# Appendix A. The adiabatic action, potential and kernel

## A.1 Conventions and statement

Hartree atomic units are used. A spin-unpolarized system of $N$ electrons, with kinetic energy $\hat T$ and interaction $\hat W$ built from $w=1/|\mathbf r-\mathbf r'|$, moves in a scalar potential $v(\mathbf r,t)$. We write $(a,b)=\int a\,b\,d^3r$, and two-point functions act as integral operators.

A density $n$ is called admissible if it belongs both to a nondegenerate interacting ground state $\Psi_n$ and to a nondegenerate Kohn–Sham ground state $\Phi_n$. The Hamiltonians are real, so both states are taken real and normalized. The Hohenberg–Kohn theorem defines

$$F[n]=\langle\Psi_n|\hat T+\hat W|\Psi_n\rangle,\qquad T_s[n]=\langle\Phi_n|\hat T|\Phi_n\rangle,\qquad E_{xc}=F-T_s-E_H,\tag{A1}$$

with $E_H=\tfrac12(n,wn)$. These functionals are assumed twice continuously differentiable, and $K[n](\mathbf r,\mathbf r')=\delta^2E_{xc}/\delta n(\mathbf r)\,\delta n(\mathbf r')$. Density variations conserve $N$, so potentials are fixed up to a spatial constant, and kernels up to terms independent of $\mathbf r$ or of $\mathbf r'$.

The time-dependent Kohn–Sham potential is $v+wn+v_{xc}$, and the kernel is $f_{xc}=\delta v_{xc}(\mathbf r,t)/\delta n(\mathbf r',t')$. A kernel is *causal* if it vanishes for $t'>t$, and *symmetric* if it is unchanged by $(\mathbf r,t)\leftrightarrow(\mathbf r',t')$. The adiabatic results to be derived are

$$A_{xc}[n]=\int_{t_0}^{t_1}E_{xc}[n(t)]\,dt,\tag{A2}$$

$$v_{xc}(\mathbf r,t)=\left.\frac{\delta E_{xc}}{\delta n(\mathbf r)}\right|_{n=n(t)},\tag{A3}$$

$$f_{xc}(\mathbf r,t;\mathbf r',t')=\delta(t-t')\,K[n(t)](\mathbf r,\mathbf r').\tag{A4}$$

For exchange in the local density approximation (LDA), with $k_F=[3\pi^2n(\mathbf r,t)]^{1/3}$, the kernel becomes

$$f_x=\bar f_x\,\delta(\mathbf r-\mathbf r')\,\delta(t-t'),\qquad \bar f_x=-\frac{\pi}{k_F^2}.\tag{A5}$$

## A.2 First route: variation of an action

### The action

For a normalized path $\Psi(t)$ with density $n(t)$, the Dirac–Frenkel action is $B-\int(n,v)\,dt$. Its potential-independent part, and the counterpart for a determinant $\Phi(t)$ of the same density, are

$$B=\int\langle\Psi|i\partial_t-\hat T-\hat W|\Psi\rangle\,dt,\qquad B_s=\int\langle\Phi|i\partial_t-\hat T|\Phi\rangle\,dt .$$

We define $A_{xc}=B_s-B-\int E_H\,dt$, which fixes its sign. The total action is then

$$A=B_s-\int\big[(n,v)+E_H\big]\,dt-A_{xc}.\tag{A6}$$

The adiabatic premise of this route is that $A_{xc}$ is evaluated on instantaneous ground states multiplied by a common local phase:

$$\Psi(t)=e^{i\sum_jS(\mathbf r_j,t)}\,\Psi_{n(t)},\qquad \Phi(t)=e^{i\sum_jS(\mathbf r_j,t)}\,\Phi_{n(t)}.\tag{A7}$$

Both states have density $n$ and current $n\nabla S$. The real function $S$ is chosen to satisfy the continuity equation $\partial_tn+\nabla\cdot(n\nabla S)=0$.

Since $\Psi_n$ is real and normalized, $\langle\Psi_n|\partial_t\Psi_n\rangle=\tfrac12\partial_t\langle\Psi_n|\Psi_n\rangle=0$, and hence $\langle\Psi|i\partial_t|\Psi\rangle=-(n,\partial_tS)$. Reality also gives $|\nabla_j\Psi|^2=|\nabla_j\Psi_n|^2+|\nabla S(\mathbf r_j)|^2\Psi_n^2$, while the phase drops out of $\langle\hat W\rangle$. The same steps apply to $\Phi$, so

$$B=-\int\Big[F+\big(n,\partial_tS+\tfrac12|\nabla S|^2\big)\Big]dt,\qquad B_s=-\int\Big[T_s+\big(n,\partial_tS+\tfrac12|\nabla S|^2\big)\Big]dt .$$

The terms in $S$ cancel in the difference. What remains is $A_{xc}=\int(F-T_s-E_H)\,dt$, which is (A2).

### Potential and kernel

Insert (A2) into (A6) and write $B_s=\sum_j\int\langle\varphi_j|i\partial_t+\tfrac12\nabla^2|\varphi_j\rangle\,dt$, with $n=\sum_j|\varphi_j|^2$. Stationarity under free variations of the orbitals $\varphi_j^*$ that vanish at $t_0$ and $t_1$ gives

$$i\partial_t\varphi_j=\Big[-\tfrac12\nabla^2+v+wn+\frac{\delta A_{xc}}{\delta n(\mathbf r,t)}\Big]\varphi_j .$$

This identifies $v_{xc}$ with $\delta A_{xc}/\delta n$. Expanding the integrand of (A2) at each time,

$$A_{xc}[n+\delta n]-A_{xc}[n]=\int\Big[\Big(\frac{\delta E_{xc}}{\delta n},\delta n(t)\Big)+\tfrac12\big(\delta n(t),K\,\delta n(t)\big)\Big]dt+\dots$$

The linear term gives (A3). Writing one factor of the quadratic term as $\delta n(t)=\int\delta(t-t')\,\delta n(t')\,dt'$ gives (A4).

### Symmetry and causality

A continuous second derivative is symmetric. If such a kernel is also causal, it vanishes for $t'>t$ and, by symmetry, for $t'<t$. A causal kernel with memory therefore cannot be the second derivative of a real-time density functional, and this conflict is the causality paradox. The kernel (A4) meets both requirements, because it is supported at $t=t'$, the delta function is even, and $K$ is symmetric.

### Local exchange

In a uniform gas the spin-summed density matrix at separation $s$ is

$$\gamma(s)=2\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,e^{i\mathbf k\cdot\mathbf s}=3n\,\frac{j_1(k_Fs)}{k_Fs},$$

where $j_l$ denotes a spherical Bessel function. The Fock energy per volume is

$$e_x=-\frac14\int\frac{\gamma(s)^2}{s}\,d^3s=-\frac{9\pi n^2}{k_F^2}\int_0^\infty\frac{j_1(x)^2}{x}\,dx .$$

The relations $j_0'=-j_1$ and $j_1'=j_0-2j_1/x$ give $(j_0^2+j_1^2)'=-4j_1^2/x$. Since $j_0^2+j_1^2$ falls from 1 to 0, the integral is $1/4$, and $e_x=-3nk_F/4\pi$. The LDA sets $E_x=\int e_x(n(\mathbf r))\,d^3r$, so that $K=e_x''(n)\,\delta(\mathbf r-\mathbf r')$. With $dk_F/dn=k_F/3n$,

$$v_x=e_x'=-\frac{k_F}{\pi},\qquad e_x''=-\frac{k_F}{3\pi n}=-\frac{\pi}{k_F^2},\tag{A8}$$

which proves (A5).

## A.3 Second route: retarded response

### The kernel at zero frequency

Let the system start in its ground state $|0\rangle$, with real excited states $|m\rangle$, excitation energies $\omega_m>0$ and transition densities $\rho_m(\mathbf r)=\langle0|\hat n(\mathbf r)|m\rangle$. The Kubo formula gives the retarded density response at delay $\tau=t-t'$:

$$\chi(\tau)=-i\theta(\tau)\langle[\hat n(\mathbf r,\tau),\hat n(\mathbf r',0)]\rangle=-2\theta(\tau)\sum_m\rho_m(\mathbf r)\rho_m(\mathbf r')\sin\omega_m\tau .$$

With the convention $\chi(\omega)=\int\chi(\tau)e^{i\omega\tau}d\tau$,

$$\chi(\omega)=\sum_m\frac{2\omega_m\,\rho_m(\mathbf r)\rho_m(\mathbf r')}{(\omega+i0)^2-\omega_m^2}.\tag{A9}$$

The Kohn–Sham response $\chi_s$ has the same form. Both systems must yield the same density change, $\delta n=\chi\,\delta v=\chi_s[\delta v+(w+f_{xc})\,\delta n]$. We assume that the inverse responses exist for number-conserving $\delta n$ and are continuous at $\omega=0$. Then

$$f_{xc}(\omega)=\chi_s^{-1}(\omega)-\chi^{-1}(\omega)-w,\tag{A10}$$

which is symmetric in $\mathbf r$ and $\mathbf r'$ by (A9).

For a static $\delta v$, second-order perturbation theory changes the ground-state energy $E$ by

$$\delta E=(n,\delta v)-\sum_m\frac{(\rho_m,\delta v)^2}{\omega_m}=(n,\delta v)+\tfrac12\big(\delta v,\chi(0)\,\delta v\big).$$

Now use $F=E-(n,v)$ and, in the quadratic terms, $\delta v=\chi^{-1}(0)\,\delta n$. To second order,

$$\delta F=\delta E-(n,\delta v)-(\delta n,v)-(\delta n,\delta v)=-(v,\delta n)-\tfrac12\big(\delta n,\chi^{-1}(0)\,\delta n\big).$$

The second derivative of $F$ is thus $-\chi^{-1}(0)$. By the same argument that of $T_s$ is $-\chi_s^{-1}(0)$, and that of $E_H$ is $w$. Comparing (A1) with (A10) gives

$$f_{xc}(\omega=0)=K[n].\tag{A11}$$

### Kernel, potential and action

The adiabatic premise of this route is that $v_{xc}(\mathbf r,t)=u[n(t)](\mathbf r)$, where $u$ is an unknown functional of the instantaneous density, free of time derivatives. Its kernel, $\delta(t-t')\,\delta u(\mathbf r)/\delta n(\mathbf r')$, is causal by construction and independent of frequency. We require it to match (A10) at $\omega=0$ for every admissible density. Equation (A11) then gives $\delta u/\delta n=K$, which is (A4), and the kernel inherits its symmetry from (A9).

Choose a reference density $n_0$ at which $u$ is set equal to the ground-state potential $\delta E_{xc}/\delta n$. Let $\Delta n=n-n_0$, and assume that $n_\lambda=n_0+\lambda\Delta n$ is admissible for $0\le\lambda\le1$. Integration along this segment gives

$$u[n]=u[n_0]+\int_0^1K[n_\lambda]\,\Delta n\,d\lambda=\left.\frac{\delta E_{xc}}{\delta n}\right|_n ,$$

which is (A3).

Any action with derivative $u$ must equal, up to a constant, the line integral

$$J[n]=\int dt\int_0^1\big(u[n_\lambda(t)],\Delta n(t)\big)\,d\lambda .$$

Conversely, the symmetry of $K$ ensures that $J$ has this derivative:

$$\delta J=\int dt\int_0^1\big(u[n_\lambda]+\lambda K[n_\lambda]\Delta n,\ \delta n\big)\,d\lambda=\int dt\int_0^1\frac{d}{d\lambda}\big(\lambda u[n_\lambda],\delta n\big)\,d\lambda=\int\big(u[n],\delta n\big)\,dt .$$

The integrand of $J$ is $dE_{xc}[n_\lambda]/d\lambda$, so $J=\int\big(E_{xc}[n(t)]-E_{xc}[n_0]\big)\,dt$. This is (A2) up to a constant.

### Local exchange

Here the LDA is imposed as local equilibrium: $\mu(n(\mathbf r))+v+wn$ is constant in space, where $\mu(n)$ is the chemical potential of the neutralized uniform gas. Linearizing gives $-\chi^{-1}(0)=w+\mu'\,\delta(\mathbf r-\mathbf r')$. Likewise $-\chi_s^{-1}(0)=\mu_s'\,\delta(\mathbf r-\mathbf r')$, with $\mu_s=k_F^2/2$. By (A10) the static kernel is local, with coefficient $d(\mu-\mu_s)/dn$.

Exchange is the part of first order in the interaction. At that order $\mu-\mu_s$ is the Fock self-energy

$$\Sigma(k;k_F)=-\int_{p<k_F}\frac{d^3p}{(2\pi)^3}\,w_\kappa(|\mathbf k-\mathbf p|),\qquad w_\kappa(q)=\frac{4\pi}{q^2+\kappa^2},$$

taken at $k=k_F$. The regulator $\kappa$ is sent to zero at the end.

Increasing $k_F$ adds a shell to the Fermi sphere. Increasing $k$ also produces a surface integral, by $\nabla_{\mathbf k}w_\kappa=-\nabla_{\mathbf p}w_\kappa$ and the divergence theorem. With $\vartheta$ the angle between $\mathbf k$ and $\mathbf p$, both on the Fermi surface,

$$\frac{\partial\Sigma}{\partial k_F}=-\frac{k_F^2}{(2\pi)^3}\oint w_\kappa\,d\Omega,\qquad \frac{\partial\Sigma}{\partial k}=\frac{k_F^2}{(2\pi)^3}\oint w_\kappa\cos\vartheta\,d\Omega .$$

Add the two, divide by $dn/dk_F=k_F^2/\pi^2$, and use $q^2=2k_F^2(1-\cos\vartheta)$:

$$\bar f_x=-\frac12\lim_{\kappa\to0}\oint\frac{d\Omega}{4\pi}\,\frac{4\pi(1-\cos\vartheta)}{2k_F^2(1-\cos\vartheta)+\kappa^2}=-\frac{\pi}{k_F^2}.$$

The limit follows by dominated convergence, since the last fraction under the integral is bounded by $2\pi/k_F^2$ and tends to that value for every $\vartheta\ne0$. This proves (A5) without evaluating the exchange energy.

## A.4 A model metal line

Model the interior of a metal line as a uniform gas with an assumed conduction-electron density of 80 nm⁻³. Its density parameter is $r_s=(3/4\pi n)^{1/3}$ = 2.72 in units of the Bohr radius $a_0$, and $k_F$ = 13.3 nm⁻¹. Multiplying (A8) by $E_ha_0$, with $E_h$ the hartree, restores the units: $v_x$ = −6.11 eV and $\bar f_x$ = −0.0255 eV nm³.

A density wave $\delta n=\eta n\cos(\mathbf q\cdot\mathbf r-\omega t)$ induces the linear change $\delta v_x=\bar f_x\,\delta n$, with no delay and with a coefficient independent of $\mathbf q$ and $\omega$. For $\eta$ = 1%, the exchange potential of the model is lowered by 20.4 meV at the density maxima.

The exchange potential (A8), plotted against the density, falls ever more slowly as $n$ rises, because $v_x\propto-n^{1/3}$. Its tangent at the model density of 80 nm⁻³ has the slope $\bar f_x$ = −0.0255 eV nm³ and represents the linear response. The tangent follows the curve closely for a weak density wave, but lies below it for large changes of either sign, most visibly where the electrons are strongly depleted.

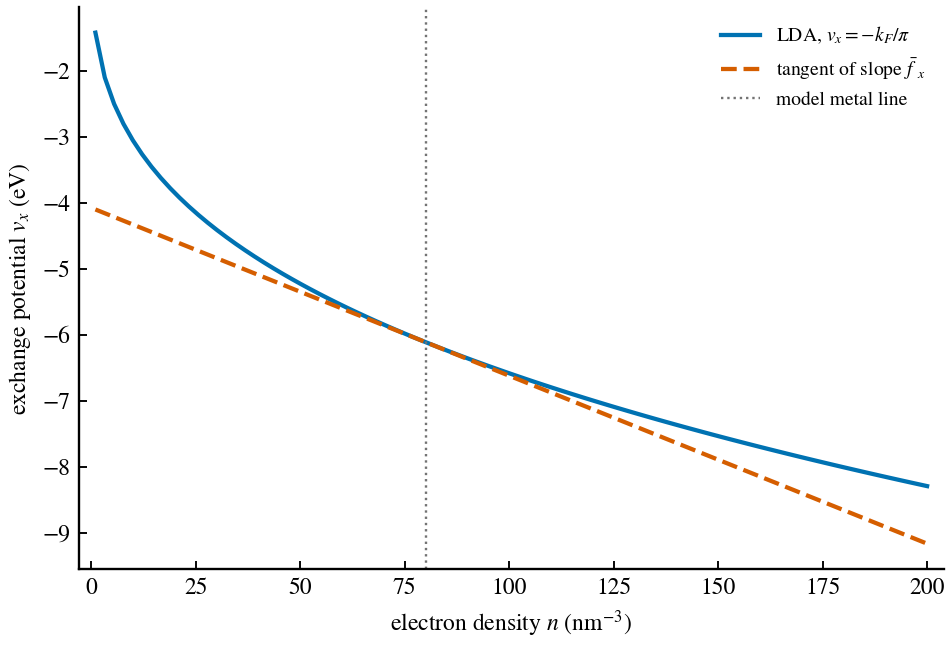

## A.5 What each route assumes

Both routes assume admissible densities, real Hamiltonians and twice continuously differentiable ground-state functionals. Their further premises differ.

| | First route | Second route |
|---|---|---|
| Starting point | Stationary Dirac–Frenkel action | Kubo formula for a system initially in its ground state |
| Adiabatic premise | $A_{xc}$ is evaluated on the states (A7) | $v_{xc}$ depends on the instantaneous density, and its kernel matches the static response |
| Further conditions | A phase $S$ solves the continuity equation; variations vanish at the end times | Inverse responses exist and are continuous at $\omega=0$; $u$ is fixed at $n_0$; the segment $n_\lambda$ is admissible |
| Symmetry | Follows from the second derivative | Follows from the spectral sum (A9) |
| Causality | Follows from the form of (A2) | Is contained in the adiabatic premise |
| Existence of an action | Is assumed | Is derived from the symmetry of $K$ |
| Local exchange | The energy is an integral of the uniform-gas Fock energy density | Local equilibrium holds, with $\mu$ taken to first order in the interaction |

Symmetry and causality together do not replace either adiabatic premise. The functional $\tfrac12\int(\partial_tn,\partial_tn)\,dt$ has the kernel $-\delta(\mathbf r-\mathbf r')\,\delta''(t-t')$, which has both properties but is not of the form (A4). The first route excludes such a term through the cancellation of $S$ between $B$ and $B_s$, and the second through the absence of time derivatives in $u$.